# Multiphoton resonance with a longitudinal field: the Bessel-scaled Rabi frequency

> A spin 1/2 with Larmor frequency $\omega_0$ is driven by a rotating field of strength $\omega_1$ and frequency $\omega_{\rm mw}$, and by a longitudinal term $2\omega_2\cos(\omega_{\rm rf}t)\,S_z$. For $\omega_1\ll\omega_{\rm rf}$, to first order in $\omega_1$, multiphoton resonances lie at $\omega_0=\omega_{\rm mw}+k\omega_{\rm rf}$ with integer $k$. The nutation frequency is $\Omega_k=\omega_1|J_k(2\omega_2/\omega_{\rm rf})|$, where $J_k$ is the Bessel function of the first kind. To the same order, the single-photon line $k=0$ becomes transparent when $2\omega_2/\omega_{\rm rf}$ equals 2.405.

### At "a spin 1/2 is driven": the premises

Spin operators are dimensionless, with $[S_x,S_y]=iS_z$ and $S_\pm=S_x\pm iS_y$. Hamiltonians are divided by $\hbar$, so that $i\dot\psi=H\psi$. The spin is that of an electron with an isotropic factor $g>0$ and Zeeman energy $g\mu_B\,\mathbf B\cdot\mathbf S$. The field is classical and uniform:

$$\mathbf B(t)=\big(B_1\cos\omega_{\rm mw}t,\;B_1\sin\omega_{\rm mw}t,\;B_0+2B_2\cos\omega_{\rm rf}t\big).$$

The microwave field is thus circularly polarised, and the peak amplitude of the radio-frequency (rf) field is $2B_2$. With $\omega_j=g\mu_BB_j/\hbar$ for $j=0,1,2$,

$$H=\omega_0S_z+\omega_1\big(S_x\cos\omega_{\rm mw}t+S_y\sin\omega_{\rm mw}t\big)+2\omega_2\cos(\omega_{\rm rf}t)\,S_z. \tag{1}$$

The spin has no other coupling and does not relax. The amplitudes are constant from $t=0$, when the spin is in its lower state, $S_z=-\tfrac12$. We seek the probability $P(t)$ of finding $S_z=+\tfrac12$. Two ratios organise the calculation:

$$z=\frac{2\omega_2}{\omega_{\rm rf}},\qquad \varepsilon=\frac{\omega_1}{\omega_{\rm rf}}.$$

The expansion is in $\varepsilon$, and $z$ may have any size.

### At "rotating field": one rule for two changes of frame

Write $\psi=e^{-i\gamma S_z}\psi'$ with any differentiable angle $\gamma(t)$. Substitution in the Schrödinger equation gives $i\dot\psi'=H'\psi'$ with

$$H'=e^{i\gamma S_z}He^{-i\gamma S_z}-\dot\gamma S_z,\qquad e^{i\gamma S_z}S_\pm e^{-i\gamma S_z}=e^{\pm i\gamma}S_\pm. \tag{2}$$

The second relation holds because $S_\pm$ changes the eigenvalue of $S_z$ by $\pm1$. The transformation multiplies each eigenstate of $S_z$ by a phase, so $P(t)$ is the same in every such frame.

The microwave term of (1) equals $\tfrac12\omega_1(S_+e^{-i\omega_{\rm mw}t}+S_-e^{i\omega_{\rm mw}t})$. The choice $\gamma=\omega_{\rm mw}t$ cancels both exponentials and leaves the rotating-frame Hamiltonian

$$H_R=\big(\Delta+2\omega_2\cos\omega_{\rm rf}t\big)S_z+\omega_1S_x,\qquad \Delta=\omega_0-\omega_{\rm mw}. \tag{3}$$

### At "longitudinal term": where the argument $2\omega_2/\omega_{\rm rf}$ comes from

The rf term commutes with $S_z$, so by itself it causes no transition. It modulates the precession frequency, and the extra precession angle accumulated up to time $t$ is

$$\int_0^t2\omega_2\cos(\omega_{\rm rf}t')\,dt'=z\sin\omega_{\rm rf}t.$$

The ratio $z$ is therefore the peak phase excursion in radians. Since $z$ is not assumed small, we absorb this angle into a second, modulated frame. Let $k$ be the integer nearest to $\Delta/\omega_{\rm rf}$, and apply (2) to (3) with the angle

$$\theta(t)=k\omega_{\rm rf}t+z\sin\omega_{\rm rf}t.$$

Its derivative, $k\omega_{\rm rf}+2\omega_2\cos\omega_{\rm rf}t$, removes the rf term and all of the offset except $\delta=\Delta-k\omega_{\rm rf}$:

$$H_M=\delta S_z+\frac{\omega_1}{2}\big(e^{i\theta}S_++e^{-i\theta}S_-\big). \tag{4}$$

No term has been dropped between (1) and (4). Because $k$ is an integer, $H_M$ has the period $T=2\pi/\omega_{\rm rf}$. Its eigenvalues are $\pm\tfrac12\sqrt{\delta^2+\omega_1^2}$ at every instant, whatever the rf amplitude. For $|\delta|$ and $\omega_1$ much smaller than $\omega_{\rm rf}$, the state in this frame therefore changes little in one period.

### At "Bessel function": which term is static, and with what sign

The Bessel functions have the generating function

$$\exp\!\Big[\frac z2\Big(w-\frac1w\Big)\Big]=\sum_{n=-\infty}^{\infty}J_n(z)\,w^n.$$

The left side is unchanged by $w\to-1/w$, which gives $J_{-n}=(-1)^nJ_n$. Setting $w=e^{i\omega_{\rm rf}t}$ turns it into $e^{iz\sin\omega_{\rm rf}t}$. Multiplying by $e^{ik\omega_{\rm rf}t}$ and renaming $m=n+k$, we obtain

$$e^{i\theta}=\sum_{m=-\infty}^{\infty}J_{m-k}(z)\,e^{im\omega_{\rm rf}t}. \tag{5}$$

In the modulated frame the microwave field is thus a set of rotating components spaced by $\omega_{\rm rf}$. The static component is $m=0$, and its weight is $J_{-k}=(-1)^kJ_k$. Split (4) into its mean over one period and a remainder, $H_M=\bar H+V(t)$:

$$\bar H=\delta S_z+a_kS_x,\qquad a_k=(-1)^k\omega_1J_k(z), \tag{6}$$

$$V=\frac{\omega_1}{2}\big(uS_++u^*S_-\big),\qquad u(t)=e^{i\theta}-J_{-k}(z).$$

If the rf field is given a phase, $\cos(\omega_{\rm rf}t+\varphi)$, the same steps with $\theta=k\omega_{\rm rf}t+z\sin(\omega_{\rm rf}t+\varphi)$ give the static weight $J_{-k}e^{-ik\varphi}$. Then $S_x$ in (6) becomes $S_x\cos k\varphi+S_y\sin k\varphi$. Both $\varphi$ and the sign $(-1)^k$ turn the nutation axis within the transverse plane and leave the strength of the static component unchanged.

### At "nutation frequency": solving the averaged problem

For spin 1/2, $\bar H^2=\Lambda^2/4$ times the unit matrix, with $\Lambda=\sqrt{\delta^2+a_k^2}$. The even and odd terms of the exponential series then sum separately:

$$\bar U(t)=e^{-i\bar Ht}=\cos\frac{\Lambda t}{2}-\frac{2i}{\Lambda}\,\bar H\sin\frac{\Lambda t}{2}.$$

The off-diagonal element of $\bar H$ is $a_k/2$, so the transition probability under $\bar H$ is

$$\bar P(t)=\frac{a_k^2}{\delta^2+a_k^2}\,\sin^2\frac{\Lambda t}{2}. \tag{7}$$

For $a_k\ne0$ the prefactor reaches 1 at $\delta=0$, where $\langle S_z\rangle=-\tfrac12\cos a_kt$. The resonance condition and the nutation frequency are therefore

$$\boxed{\;\omega_0=\omega_{\rm mw}+k\omega_{\rm rf},\qquad \Omega_k=\omega_1\left|J_k\!\left(\frac{2\omega_2}{\omega_{\rm rf}}\right)\right|\;} \tag{8}$$

and inversion takes the time $\pi/\Omega_k$. The prefactor in (7) falls to one half at $|\delta|=\Omega_k$.

Parseval's theorem applied to (5), with $|e^{i\theta}|=1$, gives $\sum_nJ_n^2=1$, that is,

$$\sum_{k=-\infty}^{\infty}\Omega_k^2=\omega_1^2. \tag{9}$$

The rf field thus shares a fixed total of squared coupling among the lines. Each half-width is at most $\omega_1$, so lines spaced by $\omega_{\rm rf}$ are separated when $\varepsilon\ll1$.

### At "$\omega_1\ll\omega_{\rm rf}$": what dropping $V$ costs

Let $U(t)$ be the propagator of the full $H_M$, and define

$$K(t)=\int_0^tV\,dt'=\frac{\omega_1}{2}\big(FS_++F^*S_-\big),\qquad F(t)=\int_0^tu\,dt'.$$

Since $u$ has zero mean, $F$ is periodic. For $0\le t\le T$ the integrals of $u$ over $[0,t]$ and $[t,T]$ are equal and opposite, so $|F|$ is at most half of $\int_0^T|u|\,dt$. The mean of $|u|^2$ is $1-J_k^2\le1$, and the Cauchy–Schwarz inequality then gives $|F|\le T/2$. In the operator norm, $\|K\|=\omega_1|F|/2\le\pi\varepsilon/2$.

The equations of motion of $U$ and $\bar U$ give $\frac{d}{dt}(\bar U^\dagger U)=-i\bar U^\dagger VU$. Put $V=\dot K$ and integrate by parts, using $K(0)=0$:

$$\bar U^\dagger U-1=-i\bar U^\dagger KU-\int_0^t\bar U^\dagger\big(\bar HK-KH_M\big)U\,dt'.$$

Unitary factors do not change the norm, so the triangle inequality yields

$$\|U-\bar U\|\le D(t)=\frac{\pi\varepsilon}{2}\left[1+\frac t2\Big(\sqrt{\delta^2+a_k^2}+\sqrt{\delta^2+\omega_1^2}\Big)\right]. \tag{10}$$

No matrix element exceeds the norm, and hence $\big|\sqrt P-\sqrt{\bar P}\big|\le D$. At fixed $\omega_1t$ and $\delta/\omega_1$ the error vanishes with $\varepsilon$, uniformly in $z$ and $k$. This justifies (7) and (8).

For an inversion pulse, $\delta=0$ and $t=\pi/\Omega_k$, the bound becomes

$$D_\pi=\frac{\pi\varepsilon}{2}\left[1+\frac\pi2\Big(1+\frac1{|J_k(z)|}\Big)\right].$$

Under $\bar U$ the amplitude for remaining in the lower state is then zero. Under $U$ it is at most $D_\pi$, so $P\ge1-D_\pi^2$. A sufficient condition for nearly complete inversion on line $k$ is therefore $\varepsilon\ll|J_k(z)|$, which is stricter than $\varepsilon\ll1$ on a weak line.

### At "resonances lie at": the shift in second order

Take $|\delta|$ to be at most of order $\omega_1$. Let $\tilde K$ be $K$ minus its mean, obtained by replacing $F$ with

$$\tilde F=\sum_{m\ne0}\frac{J_{m-k}(z)}{im\omega_{\rm rf}}\,e^{im\omega_{\rm rf}t}.$$

Substitute $\psi_M=e^{-i\tilde K}\psi''$ for the state in the modulated frame, and expand in $\tilde K$, which is of order $\varepsilon$. Conjugation gives $H_M+i[\tilde K,H_M]$, and the time derivative of the exponential adds $-V-\tfrac i2[\tilde K,V]$. Together,

$$H''=\bar H+i[\tilde K,\bar H]+\tfrac i2[\tilde K,V]+O(\varepsilon^2\omega_1).$$

The first commutator has zero mean. With $[S_+,S_-]=2S_z$, the second is $[\tilde K,V]=i\omega_1^2\,{\rm Im}(\tilde Fu^*)\,S_z$. The mean of $\tilde Fu^*$ is $-i\sum_{m\ne0}J_{m-k}^2/(m\omega_{\rm rf})$. The oscillating parts that remain are of order $\varepsilon\omega_1$, and a further transformation of the same kind removes them while changing the mean at order $\varepsilon^2\omega_1$.

The averaged Hamiltonian is therefore $(\delta+s_k)S_z+a_kS_x$. Pairing the terms $m$ and $-m$ gives

$$s_k=\frac{\omega_1^2}{2\omega_{\rm rf}}\sum_{m=1}^{\infty}\frac{J_{m-k}^2(z)-J_{m+k}^2(z)}{m}. \tag{11}$$

To this order the resonance moves to $\omega_0=\omega_{\rm mw}+k\omega_{\rm rf}-s_k$, and the nutation frequency at its centre is still $\Omega_k$. Equation (11) gives $s_{-k}=-s_k$, so the single-photon line has no second-order shift.

For $k=1$, the recurrences $J_{m-1}+J_{m+1}=2mJ_m/z$ and $J_{m-1}-J_{m+1}=2J_m'$ turn the sum in (11) into $(2/z)\,\frac{d}{dz}\sum_{m\ge1}J_m^2$. By (9), $\sum_{m\ge1}J_m^2=(1-J_0^2)/2$, and $J_0'=-J_1$ then gives

$$s_1=\frac{\omega_1^2}{\omega_{\rm rf}}\,\frac{J_0(z)J_1(z)}{z}.$$

### At "multiphoton": counting quanta with classical fields

The power delivered by the microwave field is $\hbar$ times the expectation value of the time derivative of its term in (1). That derivative is $\omega_{\rm mw}\omega_1(S_y\cos\omega_{\rm mw}t-S_x\sin\omega_{\rm mw}t)$, which equals $\omega_{\rm mw}\,i[H,S_z]$. By Ehrenfest's theorem the power is $\hbar\omega_{\rm mw}\,d\langle S_z\rangle/dt$. The energy taken from the microwave field up to time $t$ is thus

$$W_{\rm mw}=\hbar\omega_{\rm mw}P(t). \tag{12}$$

A complete spin flip takes one microwave quantum on every line. The Zeeman energy in the static field rises by $\hbar\omega_0$, and at the resonance (8) the difference is $k\hbar\omega_{\rm rf}$. We describe this as the absorption of $k$ rf quanta for $k>0$ and the emission of $|k|$ quanta for $k<0$.

The leading term of the Bessel series, $(z/2)^{|k|}/|k|!$, gives the same count:

$$\Omega_k\simeq\frac{\omega_1}{|k|!}\left(\frac{\omega_2}{\omega_{\rm rf}}\right)^{|k|}\qquad(z\ll1).$$

The coupling contains one factor of field amplitude for each quantum.

### At "transparent": what vanishes, and for how long

For $k=0$ the transverse term of (4) is $\omega_1(S_x\cos\theta-S_y\sin\theta)$ with $\theta=z\sin\omega_{\rm rf}t$. The field keeps its length and swings through the angles $\pm z$ about the $x$ axis. Its $y$ component averages to zero because $\sin\theta$ is odd in time. Its $x$ component averages to $\omega_1J_0(z)$, and for $z>\pi/2$ it points along $-x$ during part of each period. The positive and negative parts first cancel at the first zero $z_0$ of $J_0$, which is 2.405.

At $z=z_0$ and $\Delta=0$ we have $\bar H=0$ and $\bar P=0$, and (10) gives

$$P(t)\le\left[\frac{\pi\varepsilon}{2}\Big(1+\frac{\omega_1t}{2}\Big)\right]^2. \tag{13}$$

By (12), the absorbed microwave energy is then a small fraction of one quantum for $\varepsilon\ll1$ and $t\ll\omega_{\rm rf}/\omega_1^2$. This is the meaning of transparency here. By (9), the whole squared coupling $\omega_1^2$ now resides in the lines with $k\ne0$. Since $J_0'=-J_1$, a small error in the rf amplitude restores nutation linearly, $\Omega_0\simeq\omega_1J_1(z_0)\,|z-z_0|$.

The Bessel factor $J_k(z)$, whose modulus is $\Omega_k/\omega_1$, is plotted with its sign against $z$ for $k=0,1,2,3$. Only the single-photon line is coupled at $z=0$, and each line loses its first-order coupling wherever its curve crosses zero. The curve for $k=0$ first does so, with finite slope, at $z_0$ = 2.405, where the lines $k=1$, 2 and 3 have the factors 0.519, 0.432 and 0.199.

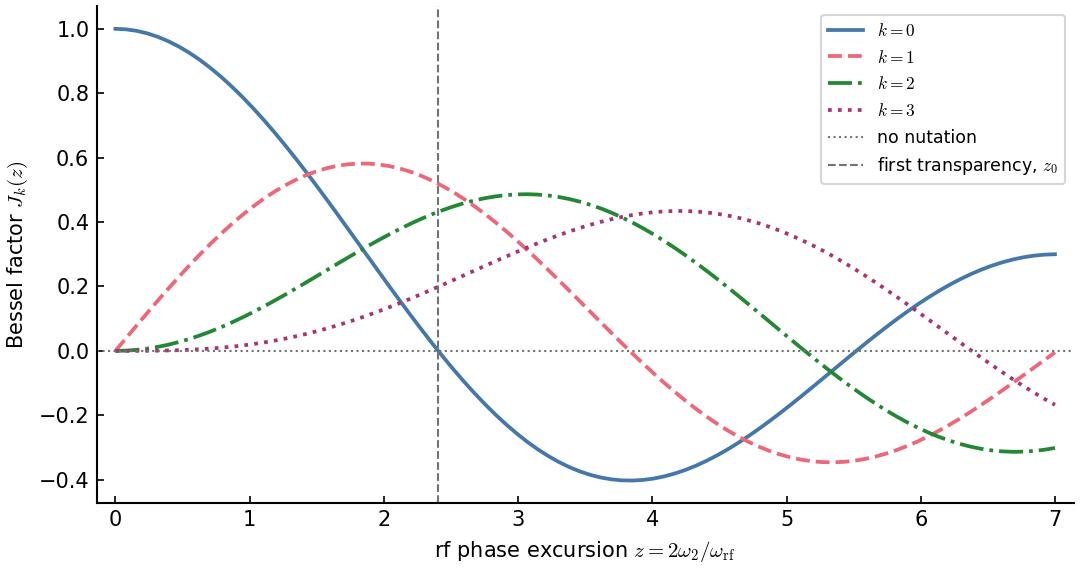

### At the boxed result: a check without Bessel functions

The Hamiltonian (3) is periodic, so by Floquet's theorem it has solutions $e^{-iqt}\sum_n\chi_ne^{in\omega_{\rm rf}t}$, with constant spinors $\chi_n$ and quasi-energy $q$. Equating Fourier coefficients gives the eigenvalue problem

$$\big(\Delta S_z+\omega_1S_x+n\omega_{\rm rf}\big)\chi_n+\omega_2S_z\big(\chi_{n-1}+\chi_{n+1}\big)=q\,\chi_n. \tag{14}$$

Over one period the transformation to the modulated frame returns to itself up to the factor $(-1)^k$, which is common to both spin states. It therefore preserves differences of quasi-energies modulo $\omega_{\rm rf}$. At $\Delta=k\omega_{\rm rf}$ the eigenvalues of $\bar H$ are $\pm\Omega_k/2$. Equation (8) thus predicts that the eigenvalues of (14) form close pairs whose gap $G_k$ equals $\Omega_k$ to first order.

### In numbers: a model E′ centre in silica at X band

Model the E′ centre as an isolated spin 1/2 obeying (1), with an assumed isotropic $g$ of 2.0. The results below belong to this model. The microwave frequency is 9.5 GHz, the rf frequency is 10 MHz, and $\omega_1/2\pi$ is 100 kHz. The rotating field $B_1$ is then 3.57 µT, and $\varepsilon$ is 0.010.

By (8) the lines lie at $B_0=\hbar(\omega_{\rm mw}+k\omega_{\rm rf})/g\mu_B$. The single-photon line is at 339.38 mT and the spacing is 0.357 mT. The first transparency, $z=z_0$, occurs at the peak rf amplitude $2B_2=z_0\hbar\omega_{\rm rf}/g\mu_B$, which is 0.859 mT.

The table gives the first three high-field lines at this amplitude. The gaps $G_k$ come from diagonalising (14) with $|n|\le10$ and taking a pair at the centre of the spectrum. The shifts come from (11), with $s_1=0$ because $J_0(z_0)=0$.

| $k$ | $B_0$ (mT) | $J_k(z_0)$ | $\Omega_k/2\pi$ (kHz) | $G_k/2\pi$ (kHz) | $\pi/\Omega_k$ (µs) | $s_k/2\pi$ (Hz) |
|---|---|---|---|---|---|---|
| 1 | 339.73 | 0.5191 | 51.915 | 51.914 | 9.63 | 0 |
| 2 | 340.09 | 0.4318 | 43.175 | 43.176 | 11.6 | 186 |
| 3 | 340.45 | 0.1990 | 19.900 | 19.901 | 25.1 | 214 |

The gaps agree with (8) to better than one part in a thousand. These three lines and their partners at $-k$ carry a fraction 0.991 of the sum (9). For the inversion pulse on the line $k=1$, the lower bound $1-D_\pi^2$ on $P$ is 0.9923.

On the single-photon line, a pulse of 5 µs inverts the spin when the rf field is off. With the rf field at the transparency amplitude, the upper bound (13) on $P$ after the same pulse is 0.00163. Diagonalising (14) leaves a residual gap $G_0/2\pi$ of 1.5 Hz. This is below $\varepsilon^2\omega_1/2\pi$, or 10 Hz, the scale of the terms omitted in deriving (11). Raising the rf amplitude by 1 percent brings the single-photon nutation frequency $\Omega_0/2\pi$ back to 1.24 kHz.